## Stiffening of a thin polyurethane window strip

**Problem.** A long, solid polyurethane window strip has width $w=$ 10 mm and height $h=$ 1 mm. Its base is bonded to a rigid support, its long sides are free, and a rigid, frictionless plate presses its top with mean pressure $P=$ 30 kPa. The assumed shear modulus is $G=$ 10 MPa and the assumed bulk modulus is $K=$ 2 GPa. Find the apparent modulus $E_a=P/e$, where $e=\delta/h$ is the nominal compressive strain, and the plate displacement $\delta$.

**Premises.** The strip is linear elastic and in plane strain, with $w\gg h$ and $K\gg G$. To leading order, the normal stresses equal $-p(x)$, with $p$ positive in compression and uniform through the height. Here $x$ runs across the width from the centre, and $z$ runs up from the base.

## Solution

**Predict:** the top slides freely and the base cannot move. Where is the sideways displacement $u$ largest?

Horizontal equilibrium is $G\,\partial^2u/\partial z^2=p'(x)$. With $u=0$ at $z=0$ and $\partial u/\partial z=0$ at $z=h$,

$$u=\frac{p'}{G}\left(\frac{z^2}{2}-hz\right),\qquad \bar u=\frac1h\int_0^h u\,dz=-\frac{h^2}{3G}\,p'.$$

The magnitude of $u$ is largest at the top.

**Predict:** the plate removes volume. Which two effects make room for it?

They are sideways bulging and bulk compression. The height-averaged volume strain is $\bar u'-e=-p/K$, so

$$\frac{p}{K}-\frac{h^2}{3G}\,p''=e.$$

The free sides require $p(\pm w/2)=0$. Hence

$$p=Ke\left[1-\frac{\cosh(2sx/w)}{\cosh s}\right],\qquad s=\frac{w}{2h}\sqrt{\frac{3G}{K}}.$$

Averaging over the width gives $P$, and division by $e$ gives

$$\boxed{E_a=K\left[1-\frac{\tanh s}{s}\right]}$$

**Predict:** what remains when $s$ is small, and when it is large?

For small $s$, the bracket tends to $s^2/3$, so $E_a\to Gw^2/(4h^2)=GS^2$, with shape factor $S=w/(2h)$. Bulging then sets the stiffness. For large $s$, $E_a\to K$, and bulk compression sets it.

**Insert the data.** The moduli enter $s$ as a ratio, as do the lengths:

$$s=\frac{10\ \text{mm}}{2(1\ \text{mm})}\sqrt{\frac{3(10\ \text{MPa})}{2000\ \text{MPa}}}=0.612.$$

Therefore

$$E_a=(2000\ \text{MPa})\left[1-\frac{\tanh(0.612)}{0.612}\right]\approx 220\ \text{MPa}.$$

The displacement is

$$\delta=\frac{Ph}{E_a}\approx 140\ \text{nm}.$$

**Check:** should $E_a$ lie above or below the small-$s$ formula?

Below: that formula gives 250 MPa because it leaves out bulk compression, which adds compliance.

The plot below shows $E_a$ and its two limits against the strip width $w$, with $h=$ 1 mm, $G=$ 10 MPa and $K=$ 2 GPa held fixed. The limits cross at $w=2h\sqrt{K/G}\approx$ 28 mm. Narrower strips lie closer to the bulging formula, while in wider ones $E_a$ falls far below it and levels off towards $K$.

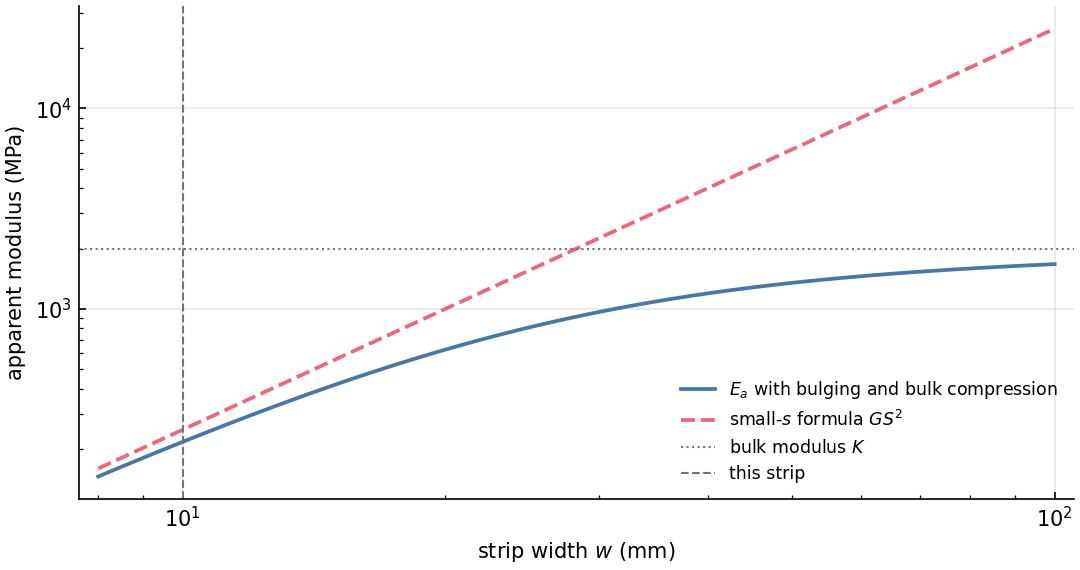

**Size the dropped stress.** Let both faces slide, and take $K\gg G$. The strip then deforms uniformly, with sideways strain $e$ and vertical strain $-e$. Free sides require $-p+2Ge=0$, so the vertical compressive stress is $p+2Ge=4Ge$. The modulus $4G=$ 40 MPa sets the scale of the normal-stress terms dropped above. It is 18% of $E_a$, so the answer is a leading-order estimate for this model strip.